\section*{Question}

Isobutene, $(\mathrm{CH_3})_2\mathrm{C{=}CH_2}$, is hydrated to 2-methylpropan-2-ol in dilute strong acid. The solvent is H$_2$O, D$_2$O or a mixture of the two, and L stands for H or D.

\begin{enumerate}
\item[(a)] Define the hydronium fractionation factor $l$ and relate total concentrations to those of the all-protium species.
\item[(b)] Find the solvent isotope effect for fast pre-equilibrium protonation followed by a slow step.
\item[(c)] Find it for rate-determining hydron transfer.
\item[(d)] Express the factor of the non-transferred hydrons through an isotopic Br\o nsted exponent $\alpha$.
\item[(e)] Show what the isotope ratio in the product measures.
\item[(f)] Combine rate and product data to obtain $\alpha$.
\item[(g)] Evaluate the result for a set of readings.
\end{enumerate}

\section*{Premises and conventions}

\begin{enumerate}
\item The solvent has deuterium atom fraction $x$ and is in such excess that $x$ stays constant. For $0<x<1$ its atom ratio is
\begin{equation}
u=\frac{x}{1-x}. \label{u}
\end{equation}
\item The fractionation factor of an exchangeable site $i$ is its D/H ratio divided by that of the solvent:
\begin{equation}
\phi_i=\frac{([\mathrm D]/[\mathrm H])_{\text{site }i}}{u}. \label{phi}
\end{equation}
It is taken as independent of $x$ and of the isotopes at the other sites (rule of the geometric mean). The two positions in L$_2$O are equivalent, so each has the D/H ratio $u$ and the factor 1.
\item The three sites of L$_3$O$^+$ are equivalent and share the factor $l$. Water molecules that solvate the solutes or the transition state are counted as bulk water, with factor 1.
\item The solutions are ideally dilute. Equilibrium constants written for all-protium species do not depend on $x$. Water enters them through its mole fraction, and the mole fractions of H$_2$O, HDO and D$_2$O add up to 1.
\item Transition states are in quasi-equilibrium with the reactants. All their isotopic forms cross the barrier with the same frequency factor $\nu=k_{\mathrm B}T/h$ and transmission coefficient 1. Their fractionation factors refer to the transition state with the reaction coordinate removed.
\item The hydrogen atoms of the alkene are protium and do not exchange with the solvent.
\item Rate constants are second-order constants defined by $v=k_x[\mathrm S][\mathrm{L_3O^+}]$, where S is the substrate and $[\mathrm{L_3O^+}]$ is the sum over all isotopic forms. The values at $x=0$ and $x=1$ are $k_{\mathrm H}$ and $k_{\mathrm D}$. All data refer to one temperature.
\end{enumerate}

\section*{Solution}

\subsection*{(a) Hydronium factor and isotopic populations}

By Eq.~\eqref{phi}, replacing H by D at site $i$ multiplies the concentration of an isotopic form by $\phi_i u$. Since the sites are independent, a form with several deuterons carries the product of the corresponding weights. For a species A with $n$ exchangeable sites, the sum over both occupations of every site factorises:
\begin{equation}
[\mathrm A]=[\mathrm A_{\mathrm H}]\prod_{i=1}^{n}(1+\phi_i u), \label{pop}
\end{equation}
where $\mathrm A_{\mathrm H}$ has H at all $n$ sites. For hydronium this reads
\begin{equation}
[\mathrm{L_3O^+}]=[\mathrm{H_3O^+}]\,(1+lu)^3
=[\mathrm{H_3O^+}]\,(1+3lu+3l^2u^2+l^3u^3). \label{hyd}
\end{equation}
The four terms belong to H$_3$O$^+$, H$_2$DO$^+$, HD$_2$O$^+$ and D$_3$O$^+$. The coefficients 3 count the positions that the minority isotope can take.

For water, with factor 1 at both sites, the mole fraction of H$_2$O follows from Eq.~\eqref{pop} and the unit sum of the mole fractions:
\begin{equation}
X_{\mathrm{H_2O}}=\frac{1}{(1+u)^2}=(1-x)^2. \label{water}
\end{equation}

The factor $l$ is tied to an exchange equilibrium between the pure isotopic forms,
\begin{equation}
2\,\mathrm{D_3O^+}+3\,\mathrm{H_2O}\rightleftharpoons 2\,\mathrm{H_3O^+}+3\,\mathrm{D_2O}.
\end{equation}
From the weights above, $[\mathrm{D_3O^+}]/[\mathrm{H_3O^+}]=(lu)^3$ and $X_{\mathrm{D_2O}}/X_{\mathrm{H_2O}}=u^2$. The equilibrium constant is therefore
\begin{equation}
K_{\mathrm{ex}}=\frac{(u^2)^3}{\left[(lu)^3\right]^2}=l^{-6}. \label{Kex}
\end{equation}
A value $l<1$ means that deuterium prefers water to hydronium, and then $K_{\mathrm{ex}}>1$.

\subsection*{(b) Pre-equilibrium protonation}

Let a substrate S accept one hydron in a fast equilibrium and let the cation react in a slow unimolecular step:
\begin{equation}
\mathrm S+\mathrm{L_3O^+}\rightleftharpoons \mathrm{SL^+}+\mathrm{L_2O},\qquad
\mathrm{SL^+}\rightarrow\text{products}.
\end{equation}
The accepted hydron is the one exchangeable site of the slow transition state, where its factor is $\phi$. For the all-protium species, the equilibrium constant $K$ of the first step and the quasi-equilibrium constant $K_2^{\ddagger}$ of the second give
\begin{equation}
[\ddagger_{\mathrm H}]=K_2^{\ddagger}[\mathrm{SH^+}]
=K_2^{\ddagger}K\,\frac{[\mathrm S][\mathrm{H_3O^+}]}{X_{\mathrm{H_2O}}}.
\end{equation}
The rate is $\nu$ times the total transition-state concentration, which by Eq.~\eqref{pop} is $[\ddagger_{\mathrm H}](1+\phi u)$. Inserting Eqs.~\eqref{hyd} and \eqref{water},
\begin{equation}
v=\nu K_2^{\ddagger}K\,
\frac{(1+\phi u)(1+u)^2}{(1+lu)^3}\,[\mathrm S][\mathrm{L_3O^+}].
\end{equation}
At $u=0$ the fraction equals 1, so the prefactor $\nu K_2^{\ddagger}K$ is $k_{\mathrm H}$. Multiplying numerator and denominator by $(1-x)^3$, with $(1-x)(1+u)=1$ and $(1-x)(1+\phi u)=1-x+x\phi$, gives
\begin{equation}
\frac{k_x}{k_{\mathrm H}}=\frac{1-x+x\phi}{(1-x+xl)^3}. \label{prex}
\end{equation}
This expression is continuous at $x=1$, where
\begin{equation}
\boxed{\frac{k_{\mathrm D}}{k_{\mathrm H}}=\frac{\phi}{l^3}}. \label{pre}
\end{equation}
The factor of the hydron in the intermediate SL$^+$ does not appear, because the rate depends on the transition state and the reactants. If the slow step leaves the bond to this hydron unchanged, $\phi$ is also the factor in SL$^+$. With $\phi=1$ and $l<1$ the reaction is faster in D$_2$O: three hydrons leave hydronium sites for sites in which deuterium is held as in water.

\subsection*{(c) Rate-determining hydron transfer}

For isobutene let the first step be slow and irreversible:
\begin{equation}
(\mathrm{CH_3})_2\mathrm{C{=}CH_2}+\mathrm{L_3O^+}
\rightarrow(\mathrm{CH_3})_2\mathrm{C^+{-}CH_2L}+\mathrm{L_2O}. \label{transfer}
\end{equation}
The cation is captured by water before it can lose a hydron. The transition state contains all three hydrons of the acid. Site 1 is the hydron in flight, with factor $\phi_1$. Sites 2 and 3 remain on oxygen and share the factor $\phi_2$.

For the all-protium forms $[\ddagger_{\mathrm H}]=K^{\ddagger}[\mathrm S][\mathrm{H_3O^+}]$. The number of ways to choose the transferred hydron is contained in $K^{\ddagger}$ and is the same for every isotopic composition, since the sites of the transition state are labelled by their role. Equations~\eqref{pop} and \eqref{hyd} give
\begin{equation}
v=\nu K^{\ddagger}\,\frac{(1+\phi_1u)(1+\phi_2u)^2}{(1+lu)^3}\,
[\mathrm S][\mathrm{L_3O^+}].
\end{equation}
No water molecule is released before the transition state, so no factor $X_{\mathrm{H_2O}}$ occurs. Multiplication of numerator and denominator by $(1-x)^3$ yields
\begin{equation}
\frac{k_x}{k_{\mathrm H}}=
\frac{(1-x+x\phi_1)(1-x+x\phi_2)^2}{(1-x+xl)^3}. \label{GK}
\end{equation}
At $x=1$ and after inversion,
\begin{equation}
\frac{k_{\mathrm H}}{k_{\mathrm D}}=\frac{l^3}{\phi_1\phi_2^2}
=\frac{l}{\phi_1}\left(\frac{l}{\phi_2}\right)^2. \label{ratio}
\end{equation}
The first factor is the primary effect of the transferred hydron. The squared factor is the secondary effect of the two hydrons left behind.

\subsection*{(d) Isotopic Br\o nsted exponent}

Keep H at the transferred site and replace H by D at the two others. This substitution alters the acid without altering the hydron that it donates. The weights of the doubly substituted forms, relative to the all-protium forms, are
\begin{equation}
\text{acid: }(lu)^2,\qquad
\text{transition state: }(\phi_2u)^2,\qquad
\text{product water: }u^2.
\end{equation}
A rate constant contains the ratio of transition state to acid, and the equilibrium constant of the transfer contains the ratio of products to acid. The substitution therefore changes them by
\begin{equation}
\frac{k_{\mathrm{DD}}}{k_{\mathrm{HH}}}=\left(\frac{\phi_2}{l}\right)^2,
\qquad
\frac{K_{\mathrm{DD}}}{K_{\mathrm{HH}}}=\left(\frac{1}{l}\right)^2. \label{sub}
\end{equation}
The Br\o nsted relation is now taken as a premise for this change of acid strength:
\begin{equation}
\ln\frac{k_{\mathrm{DD}}}{k_{\mathrm{HH}}}=
\alpha\,\ln\frac{K_{\mathrm{DD}}}{K_{\mathrm{HH}}}. \label{bron}
\end{equation}
Insertion of Eq.~\eqref{sub} gives $2\ln\phi_2-2\ln l=-2\alpha\ln l$, and hence
\begin{equation}
\boxed{\phi_2=l^{\,1-\alpha}}. \label{phi2}
\end{equation}
For $\alpha=0$ the two hydrons fractionate as in hydronium, $\phi_2=l$. For $\alpha=1$ they fractionate as in water, $\phi_2=1$. With Eq.~\eqref{phi2}, the exponent of $l$ in Eq.~\eqref{ratio} becomes $3-2(1-\alpha)=1+2\alpha$:
\begin{equation}
\boxed{\frac{k_{\mathrm H}}{k_{\mathrm D}}=\frac{l^{\,1+2\alpha}}{\phi_1}}. \label{main}
\end{equation}
The secondary part is $l^{2\alpha}$. For $l<1$ and $\alpha>0$ it is smaller than 1 and lowers $k_{\mathrm H}/k_{\mathrm D}$.

\subsection*{(e) Isotope ratio in the product}

Water captures the cation to give $(\mathrm{CH_3})_2\mathrm{C(OL)CH_2L}$. The hydroxyl hydron exchanges with the solvent and is not counted. The transferred hydron is bound to carbon and, by the irreversibility of step \eqref{transfer}, stays there.

Let $r$ be the number of alcohol molecules with D at the transferred position divided by the number with H there. The two kinds form at rates proportional to the concentrations of transition states with D or H at site 1, each summed over the occupations of sites 2 and 3:
\begin{equation}
r=\frac{\phi_1u\,(1+\phi_2u)^2}{(1+\phi_2u)^2}=\phi_1u. \label{r}
\end{equation}
This rate ratio is constant in time because $x$ is constant, so it is also the ratio of the accumulated amounts. Solving for $\phi_1$,
\begin{equation}
\boxed{\phi_1=r\,\frac{1-x}{x}}. \label{phi1}
\end{equation}
Neither $l$ nor $\phi_2$ enters. The hydronium concentration cancels because both products form from the same pool of acid, and the secondary sites cancel because they contribute equally to both channels.

\subsection*{(f) Combination of the two measurements}

Write $\kappa=k_{\mathrm H}/k_{\mathrm D}$. The logarithm of Eq.~\eqref{main} is $\ln(\kappa\phi_1)=(1+2\alpha)\ln l$. With $l$ known and different from 1,
\begin{equation}
\boxed{\alpha=\frac12\left[\frac{\ln(\kappa\phi_1)}{\ln l}-1\right],
\qquad \phi_1=r\,\frac{1-x}{x}}. \label{alpha}
\end{equation}
The rate ratio by itself leaves one relation between the two unknowns $\phi_1$ and $\alpha$. The product ratio supplies the second.

For $l<1$ the function $l^{1+2\alpha}$ falls as $\alpha$ rises. The condition $0\le\alpha\le1$ is therefore equivalent to
\begin{equation}
l^3\le\kappa\phi_1\le l. \label{bounds}
\end{equation}
Data outside this interval contradict the premises combined with an exponent between 0 and 1.

An error in the data carries over directly. If the product $\kappa\phi_1$ is read too high by a factor $g$, Eq.~\eqref{alpha} shifts the exponent by
\begin{equation}
\Delta\alpha=\frac{\ln g}{2\ln l}. \label{err}
\end{equation}
For $l<1$ and $g>1$ this shift is negative.

\subsection*{(g) Numerical illustration}

The hydronium factor is an assumed parameter of the model, $l=0.69$. The following readings are posited for the exercise. At equal total hydronium concentration, the first-order rate constants for the loss of isobutene are 4.0 × 10⁻⁵ s$^{-1}$ in H$_2$O and 2.7 × 10⁻⁵ s$^{-1}$ in D$_2$O. In a mixture with $x=0.60$ the product ratio is $r=0.45$.

\textbf{Rate ratio.} The common hydronium concentration cancels, so
\begin{equation}
\kappa=\frac{k_{\mathrm H}}{k_{\mathrm D}}=1.48.
\end{equation}
For comparison, Eq.~\eqref{pre} with $\phi=1$ would require $k_{\mathrm D}/k_{\mathrm H}=l^{-3}=3.04$, a faster reaction in D$_2$O. The readings show a slower one and exclude that case within the model.

\textbf{Transferred hydron.} Equation~\eqref{phi1} gives
\begin{equation}
\phi_1=0.45\times\frac{1-0.60}{0.60}=0.300.
\end{equation}
Without the product ratio, $\kappa$ would admit every value of $\phi_1$ from $l^3/\kappa=0.222$ at $\alpha=1$ to $l/\kappa=0.466$ at $\alpha=0$.

\textbf{Br\o nsted exponent.} The product $\kappa\phi_1=0.444$ lies between $l^3=0.329$ and $l=0.69$, as Eq.~\eqref{bounds} demands. Equation~\eqref{alpha} gives
\begin{equation}
\alpha=\frac12\left[\frac{\ln(0.444)}{\ln(0.69)}-1\right]=0.593.
\end{equation}
The non-transferred hydrons have $\phi_2=l^{1-\alpha}=0.860$, between the hydronium value and the water value 1.

\textbf{Separation of the effects.} The primary factor is $l/\phi_1=2.30$ and the secondary factor is $l^{2\alpha}=0.644$. Their product restores $\kappa=1.48$.

\textbf{Prediction for the mixture.} With these factors, Eq.~\eqref{GK} gives $k_x/k_{\mathrm H}=0.902$ at $x=0.60$. A straight line between the rates in H$_2$O and D$_2$O would give 0.805. A rate measurement in the mixture therefore tests the model with no further parameter.

The prediction of Eq.~\eqref{GK} with $\alpha=0.593$ is compared in the figure with the straight line and with the limits $\alpha=0$ and $\alpha=1$, over the whole range of $x$. All three model curves have $l=0.69$ and $\kappa=1.48$ fixed, with $\phi_1=l^{1+2\alpha}/\kappa$ and $\phi_2=l^{1-\alpha}$. They share their end points with the line, but in the mixtures they lie above it, and the higher the larger $\alpha$ is.

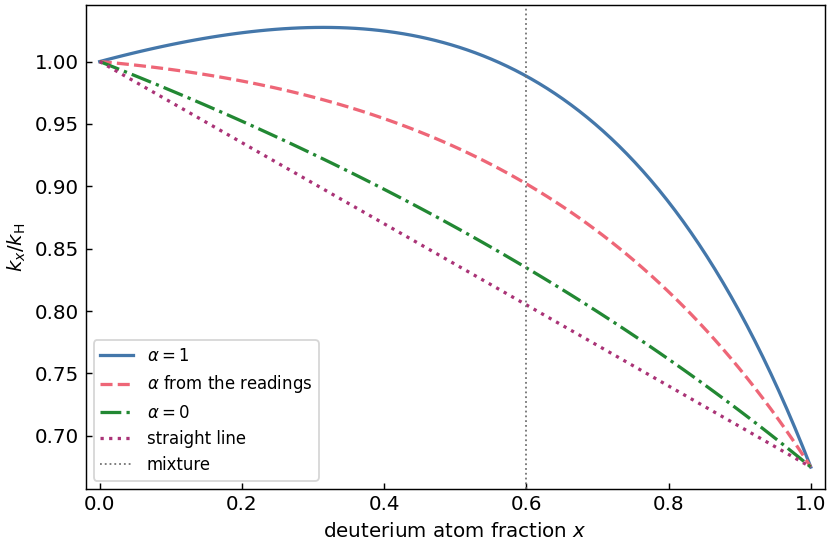

\textbf{Sensitivity.} If $\kappa\phi_1$ were too high by a factor 1.03, Eq.~\eqref{err} gives $\Delta\alpha=-0.0398$.

Under the stated premises and the assumed $l$, the posited readings correspond to rate-determining transfer with $\phi_1=0.300$ and $\alpha=0.593$.